# Stark shift of a dot in a p-i-n diode

## Problem

A model InGaAs dot sits in the undoped layer, of thickness $d=$ 500 nm, of a p-i-n diode. The reverse bias is $V_r=$ 0.8 V and the assumed built-in voltage is $V_b=$ 1.2 V. The whole voltage drops uniformly across this layer.

Further assumed parameters are:

- dot radius $R=$ 5 nm
- effective masses $m_e=$ 0.05 $m_0$ and $m_h=$ 0.2 $m_0$, with $m_0$ the free-electron mass
- relative permittivities $\varepsilon=$ 14 (dot) and $\varepsilon_m=$ 13 (surroundings)

Find the shift of the lowest transition to second order in the field for

1. a sphere with infinite walls;
2. an isotropic parabolic dot with the same lowest excitation energy for each carrier and the same internal field.

Confinement is strong: electron–hole interaction and image-charge terms are omitted.

## Solution

### Step 1: the internal field

$$F_0=\frac{V_b+V_r}{d}=4.00 × 10⁶\ \text{V/m}$$

Inside the dielectric sphere the potential is $-Fr\cos\theta$; outside it is $(-F_0r+B/r^2)\cos\theta$. Continuity of potential gives $B/R^3=F_0-F$. Continuity of normal displacement gives $\varepsilon F=\varepsilon_m(F_0+2B/R^3)$. Hence

$$F=\frac{3\varepsilon_mF_0}{\varepsilon+2\varepsilon_m}=3.90 × 10⁶\ \text{V/m}.$$

**Predict:** is there a shift linear in $F$?

It would be $-pF$, with $p=e(\langle z_h\rangle-\langle z_e\rangle)$ at zero field. Both densities are centred, so $p=0$.

### Step 2: the hard-wall polarisability

For charge $q=\pm e$ and mass $m$, the perturbation is $-qFz$. With $\rho=r/R$, write

$$\psi_0=\frac{\sin\pi\rho}{r\sqrt{2\pi R}},\qquad \psi_1=\frac{qFmR^3}{\hbar^2}\,\frac{w(\rho)\cos\theta}{r\sqrt{2\pi R}}.$$

The first-order equation $(H_0-E_0)\psi_1=qFz\psi_0$ becomes

$$w''-\frac{2w}{\rho^2}+\pi^2w=-2\rho\sin\pi\rho .$$

**Predict:** which two conditions fix $w$?

Regularity at the centre and $w(1)=0$ give

$$w=\frac1{2\pi}\left[\rho^2\cos\pi\rho+\frac{\sin\pi\rho}{\pi\rho}-\cos\pi\rho\right].$$

Setting $\langle\psi_0|-qFz|\psi_1\rangle=-\alpha F^2/2$,

$$\alpha=\frac{4me^2R^4}{3\hbar^2}\int_0^1\rho\,w\sin\pi\rho\,d\rho
=\frac{3+4\pi^2}{12\pi^4}\frac{me^2R^4}{\hbar^2},$$

with numerical prefactor 0.0363.

### Step 3: the shift

| | Electron | Hole |
|---|---|---|
| $\hbar^2/(mR^2)$ (meV) | 61.0 | 15.2 |
| $\alpha/e$ (nm²/V) | 14.9 | 59.6 |

Both carriers lower their energy, so

$$\Delta E=-\tfrac12(\alpha_e+\alpha_h)F^2=−0.567\ \text{meV}.$$

### Step 4: the parabolic dot

Completing the square,

$$\tfrac12m\omega^2z^2-qFz=\tfrac12m\omega^2\left(z-\frac{qF}{m\omega^2}\right)^2-\frac{e^2F^2}{2m\omega^2},$$

so $\alpha_{\rm par}=e^2/(m\omega^2)$.

The hard-wall 1S–1P gap fixes $\hbar\omega=\hbar^2(x_1^2-\pi^2)/(2mR^2)$, where $x_1=$ 4.4934 is the first positive root of $\tan x=x$. Thus

$$\alpha_{\rm par}=\frac{4}{(x_1^2-\pi^2)^2}\frac{me^2R^4}{\hbar^2},$$

with prefactor 0.0375.

**Predict:** which dot shifts more?

For either dot, $\alpha=(e^2/m)\sum_n f_n/\omega_n^2$, with oscillator strengths satisfying $\sum_n f_n=1$. The parabolic dot has all its strength at $\omega$; the hard-wall dot has some at higher frequencies. The parabolic dot therefore shifts more:

$$\Delta E_{\rm par}=−0.586\ \text{meV}.$$

**Answer:** the hard-wall shift is −0.567 meV, the parabolic shift is −0.586 meV, and their ratio is 0.968.

The plot below shows the shift against the reverse bias, with $V_b=$ 1.2 V, $d=$ 500 nm, $R=$ 5 nm and the masses and permittivities held fixed. The shift grows faster than linearly with bias, and the hole supplies most of it. The parabolic dot shifts slightly more than the hard-wall dot at every bias shown.

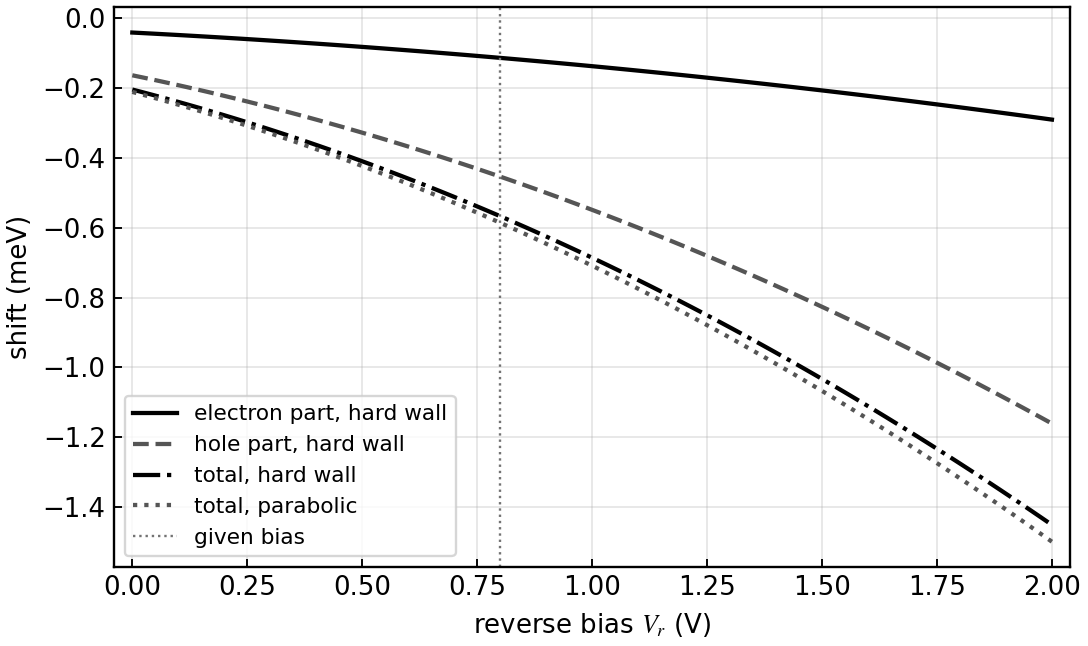

